# Pearson IV implant profile: coefficients from four moments and the existence bound

## 1. Premises and conventions

- $x$ is the depth below the surface $x=0$. $f(x)$ is the depth density of the implanted ions, normalised to 1 over the whole line $-\infty<x<\infty$.
- $R_p$ is the mean of $x$, and $s=x-R_p$. The central moments are
$$\mu_n=\int_{-\infty}^{\infty}s^n f\,ds,\qquad \mu_0=1,\quad \mu_1=0 .$$
- Standard deviation $\sigma=\Delta R_p>0$, skewness $\gamma$ and kurtosis $\beta$ are defined by
$$\mu_2=\sigma^2,\qquad \mu_3=\gamma\sigma^3,\qquad \mu_4=\beta\sigma^4 .$$
No 3 is subtracted from $\beta$, so a Gaussian has $\beta=3$.
- The profile obeys Pearson's equation with real constants:
$$\frac{df}{ds}=\frac{(s-a)\,f}{Q(s)},\qquad Q(s)=b_0+b_1s+b_2s^2. \tag{1}$$
- Type IV means that $Q$ is a quadratic without real zeros:
$$\Delta\equiv 4b_0b_2-b_1^2>0. \tag{2}$$
This implies $b_2\neq0$.
- $f$ is positive on the whole line, and its fourth moment is finite.

Task: express $a,b_0,b_1,b_2$ through $\sigma,\gamma,\beta$, and find which pairs $(\gamma,\beta)$ are compatible with (2).

## 2. Integration and tails

Split the right-hand side of (1) into a logarithmic derivative and a remainder:
$$\frac{s-a}{Q}=\frac{1}{2b_2}\,\frac{2b_2s+b_1}{Q}-\frac{2ab_2+b_1}{2b_2}\,\frac1Q .$$

Completing the square gives $4b_2Q=(2b_2s+b_1)^2+\Delta$, hence
$$\int\frac{ds}{Q}=\frac{2}{\sqrt\Delta}\arctan\frac{2b_2s+b_1}{\sqrt\Delta}.$$

Therefore, with a constant $C_0>0$,
$$f=C_0\,|Q|^{1/(2b_2)}\exp\!\left[-\frac{2ab_2+b_1}{b_2\sqrt\Delta}\arctan\frac{2b_2s+b_1}{\sqrt\Delta}\right]. \tag{3}$$

The arctangent tends to a constant on each side and $|Q|$ grows as $s^2$. So
$$f\sim \text{const}\times|s|^{1/b_2},\qquad |s|\to\infty, \tag{4}$$
with a positive constant for each side.

The fourth moment converges if and only if $4+1/b_2<-1$. Hence
$$\frac1{b_2}<-5\quad\Longleftrightarrow\quad-\frac15<b_2<0. \tag{5}$$

## 3. Moment recurrence

Multiply (1) by $s^nQ$ and integrate over the line, for $n=0,1,2,3$:
$$\int s^nQ\,f'\,ds=\int s^n(s-a)f\,ds=\mu_{n+1}-a\mu_n .$$

Integrate the left side by parts. The boundary term $s^nQf$ behaves as $|s|^{n+2+1/b_2}$. For $n\le3$ its exponent is at most $5+1/b_2<0$ by (5), so the term vanishes. What remains is
$$-\left[n b_0\mu_{n-1}+(n+1)b_1\mu_n+(n+2)b_2\mu_{n+1}\right]=\mu_{n+1}-a\mu_n. \tag{6}$$
For $n=0$ the first term in the bracket is absent.

**$n=0$.** With $\mu_0=1$ and $\mu_1=0$, (6) reads $-b_1=-a$:
$$a=b_1. \tag{7}$$

Insert (7) into (6) and collect terms:
$$[1+(n+2)b_2]\,\mu_{n+1}=-n\,(b_1\mu_n+b_0\mu_{n-1}). \tag{8}$$

**$n=1$.** $(1+3b_2)\sigma^2=-b_0$, so
$$b_0=-(1+3b_2)\sigma^2. \tag{9}$$

**$n=2$.** $(1+4b_2)\gamma\sigma^3=-2b_1\sigma^2$, so
$$b_1=-\tfrac12(1+4b_2)\gamma\sigma. \tag{10}$$

**$n=3$.** $(1+5b_2)\beta\sigma^4=-3(b_1\gamma\sigma^3+b_0\sigma^2)$. Insert (9) and (10) and divide by $\sigma^4$:
$$(1+5b_2)\beta=\tfrac32(1+4b_2)\gamma^2+3(1+3b_2). \tag{11}$$

## 4. Solving for the coefficients

Equation (11) is linear in $b_2$. Multiply it by 2 and collect:
$$b_2\,(10\beta-12\gamma^2-18)=-(2\beta-3\gamma^2-6).$$

Define
$$A=10\beta-12\gamma^2-18 .$$

$A$ cannot vanish. If it did, the right side would vanish too, giving $10\beta=12\gamma^2+18$ and $10\beta=15\gamma^2+30$ together, hence $\gamma^2=-4$, which no real $\gamma$ satisfies. Division by $A$ is therefore allowed:
$$b_2=-\frac{2\beta-3\gamma^2-6}{A}. \tag{12}$$

The combinations needed in (9) and (10) follow:
$$1+3b_2=\frac{4\beta-3\gamma^2}{A},\qquad 1+4b_2=\frac{2(\beta+3)}{A}.$$

Hence
$$\boxed{a=b_1=-\frac{\gamma\sigma(\beta+3)}{A},\qquad b_0=-\frac{\sigma^2(4\beta-3\gamma^2)}{A},\qquad b_2=-\frac{2\beta-3\gamma^2-6}{A}} \tag{13}$$

Two checks:

- *Mirror.* The density $f(-s)$ obeys (1) with $a\to-a$, $b_1\to-b_1$ and with $b_0,b_2$ unchanged. Its skewness is $-\gamma$. In (13), $a$ and $b_1$ are odd in $\gamma$, while $b_0$ and $b_2$ are even.
- *Gaussian.* For $\gamma=0$, $\beta=3$, (13) gives $a=b_1=b_2=0$ and $b_0=-\sigma^2$. Equation (1) becomes $f'=-sf/\sigma^2$, whose normalised solution is the Gaussian of variance $\sigma^2$. Here $\Delta=0$, so this point is not of type IV.

## 5. The existence bound: necessity

Write $u=\gamma^2\ge0$. Two conditions must hold together: finite fourth moment, (5), and no real zero of $Q$, (2).

**Sign of $A$.** From (12),
$$1+5b_2=\frac{3(u+4)}{A}. \tag{14}$$
By (5) the left side is positive, so $A>0$, which means
$$\beta>\beta_0\equiv\frac{6u+9}{5}. \tag{15}$$

**Discriminant.** Insert (13) into (2):
$$\Delta=\frac{\sigma^2}{A^2}D(\beta),\qquad D(\beta)=4(4\beta-3u)(2\beta-3u-6)-u(\beta+3)^2 .$$

Expanded in powers of $\beta$,
$$D(\beta)=(32-u)\beta^2-(78u+96)\beta+36u^2+63u. \tag{16}$$
Condition (2) is $D(\beta)>0$.

**Value at $\beta_0$.** There
$$4\beta_0-3u=\tfrac95(u+4),\qquad 2\beta_0-3u-6=-\tfrac35(u+4),\qquad \beta_0+3=\tfrac65(u+4),$$
so that
$$D(\beta_0)=-\tfrac{36}{25}(u+4)^2(u+3)<0. \tag{17}$$

**Case $u\ge32$.** $D$ is concave or linear in $\beta$. It is positive at $\beta=0$, where $D(0)=36u^2+63u$, and negative at $\beta_0>0$. A concave function that has fallen from a positive to a negative value stays negative further on. So $D<0$ for every $\beta>\beta_0$, and type IV is impossible. Hence $\gamma^2<32$ is required.

**Case $u<32$.** $D$ is a convex parabola, negative at $\beta_0$. It has two real roots, and $\beta_0$ lies between them. With $\beta>\beta_0$, the condition $D>0$ therefore means that $\beta$ exceeds the larger root.

**The larger root.** The quadratic formula requires
$$(39u+48)^2-(32-u)(36u^2+63u)=36(u+4)^3 .$$

The square root is $6(u+4)^{3/2}$, so
$$\boxed{\beta>\beta_{\min}(\gamma)=\frac{48+39\gamma^2+6(\gamma^2+4)^{3/2}}{32-\gamma^2},\qquad \gamma^2<32} \tag{18}$$

For $\gamma=0$ the bound is $\beta>3$. As $\gamma^2\to32$ from below, the numerator stays positive and the denominator goes to zero, so $\beta_{\min}$ grows without limit.

## 6. The existence bound: sufficiency

Let $\sigma>0$ and let $(\gamma,\beta)$ satisfy (18). Define the coefficients by (13).

1. The larger root of $D$ exceeds $\beta_0$, so $\beta>\beta_0$ and $A>0$.
2. $D(\beta)>0$, so $\Delta>0$ and $Q$ has no real zero.
3. From $\beta>\beta_0$ follows $4\beta-3u>\tfrac95(u+4)>0$, hence $b_0<0$.
4. $D>0$ requires $4(4\beta-3u)(2\beta-3u-6)>u(\beta+3)^2\ge0$. With step 3 this gives $2\beta-3u-6>0$, hence $b_2<0$.
5. Equation (14) gives $1+5b_2>0$. So (5) holds, and (3) can be normalised and has a finite fourth moment.

The moments of this density follow from (8), since $a=b_1$. All factors $1+(n+2)b_2$ with $n\le3$ are positive, so each moment is fixed in turn:

- $n=0$: $\mu_1=0$.
- $n=1$: $\mu_2=-b_0/(1+3b_2)=\sigma^2$.
- $n=2$: $\mu_3=-2b_1\sigma^2/(1+4b_2)=\gamma\sigma^3$.
- $n=3$: $\mu_4=\beta\sigma^4$, because (12) solves (11).

Thus (18) is necessary and sufficient for a type IV density with the prescribed four moments.

## 7. Working form of the profile

Since $b_2<0$, define
$$m=-\frac1{2b_2},\qquad \lambda=-\frac{b_1}{2b_2},\qquad w=-\frac{\sqrt\Delta}{2b_2},\qquad \nu=-\frac{b_1(1+2b_2)}{b_2\sqrt\Delta}. \tag{19}$$

Then $Q=b_2[(s-\lambda)^2+w^2]$ and $(2b_2s+b_1)/\sqrt\Delta=-(s-\lambda)/w$. With $a=b_1$, (3) becomes
$$f=K\left[1+y^2\right]^{-m}e^{-\nu\arctan y},\qquad y=\frac{s-\lambda}{w}. \tag{20}$$

The substitution $y=\tan\theta$ turns the normalisation into an integral over a finite interval:
$$\frac1K=w\int_{-\pi/2}^{\pi/2}\cos^{2m-2}\theta\;e^{-\nu\theta}\,d\theta. \tag{21}$$

**Peak.** $Q<0$ everywhere, so (1) gives $f'>0$ for $s<a$ and $f'<0$ for $s>a$. The profile has one maximum, at depth $R_p+a$. By (13), $a$ has the sign opposite to $\gamma$. Negative skewness puts the peak deeper than the mean.

**Tails.** Both tails fall as $|s|^{1/b_2}=|s|^{-2m}$. For $\gamma\neq0$ their prefactors differ. At equal large distance, the ratio of the shallow to the deep tail follows from (20):
$$\frac{f(-|s|)}{f(|s|)}\to e^{\pi\nu}. \tag{22}$$
Since $1+2b_2>0$ and $b_2<0$, $\nu$ has the sign of $b_1$, opposite to that of $\gamma$. For $\gamma<0$ the shallow tail is the higher one.

## 8. Illustration: boron in amorphous silicon

Boron is implanted at 200 keV into amorphous silicon with a dose $\Phi$ of 10¹⁴ $\mathrm{cm^{-2}}$. Energy and target enter through the four moments. The model uses assumed values: $R_p$ = 550 nm, $\sigma$ = 90 nm, $\gamma$ = −1 and $\beta$ = 6. The concentration is $C(x)=\Phi f(x)$, with $\Phi$ counted over the whole line.

**Bound.** Equation (18) gives $\beta_{\min}$ = 4.97. The assumed kurtosis lies above it, so a type IV profile exists.

**Coefficients.** From (13) with $A$ = 30.0, and from (19) and (21):

| quantity | value | unit |
|---|---|---|
| $a=b_1$ | 27.0 | nm |
| $b_0$ | −5670 | nm² |
| $b_2$ | −0.100 | – |
| $\Delta$ | 1540 | nm² |
| $m$ | 5.00 | – |
| $\lambda$ | 135 | nm |
| $w$ | 196 | nm |
| $\nu$ | 5.51 | – |
| $K$ | 0.00121 | nm⁻¹ |

**Moment check.** Numerical integration of (20) returns a variance of 1.00 $\sigma^2$, a skewness of −1.00 and a kurtosis of 6.00, as prescribed.

**Peak.** The maximum lies at $R_p+a$ = 577 nm, where $C$ = 5.16 × 10¹⁸ $\mathrm{cm^{-3}}$.

**Flanks.** Compare with a Gaussian of the same $\Phi$, $R_p$ and $\sigma$ at two depths equally far from $R_p$:

| depth (nm) | Pearson IV (cm⁻³) | Gaussian (cm⁻³) | ratio |
|---|---|---|---|
| 200 | 4.58 × 10¹⁶ | 2.30 × 10¹⁵ | 19.9 |
| 900 | 2.41 × 10¹⁴ | 2.30 × 10¹⁵ | 0.105 |

The Pearson profile lies above the Gaussian at the shallower depth and below it at the deeper one.

The Pearson IV profile falls off more slowly towards the surface than into the depth, and its peak is higher and deeper than that of the Gaussian, which is symmetric about $R_p$. Both concentrations are plotted on a logarithmic scale against depth for $\Phi$ = 10¹⁴ $\mathrm{cm^{-2}}$, $R_p$ = 550 nm and $\sigma$ = 90 nm, the Pearson profile with $\gamma$ = −1 and $\beta$ = 6.

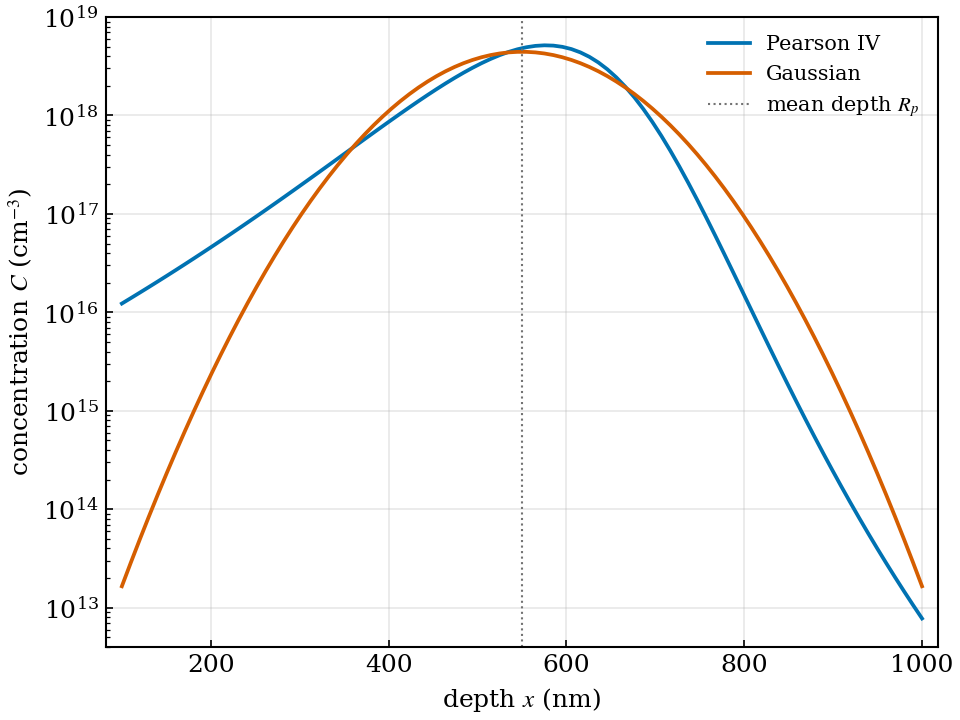

**Tails.** The tail exponent $1/b_2$ is −10.0, and the limiting ratio (22) of shallow to deep tail is 3.25 × 10⁷. The part of the density at $x<0$, outside the target, is 3.60 × 10⁻⁴ of the total. The model dose inside the target is therefore 9.9964 × 10¹³ $\mathrm{cm^{-2}}$.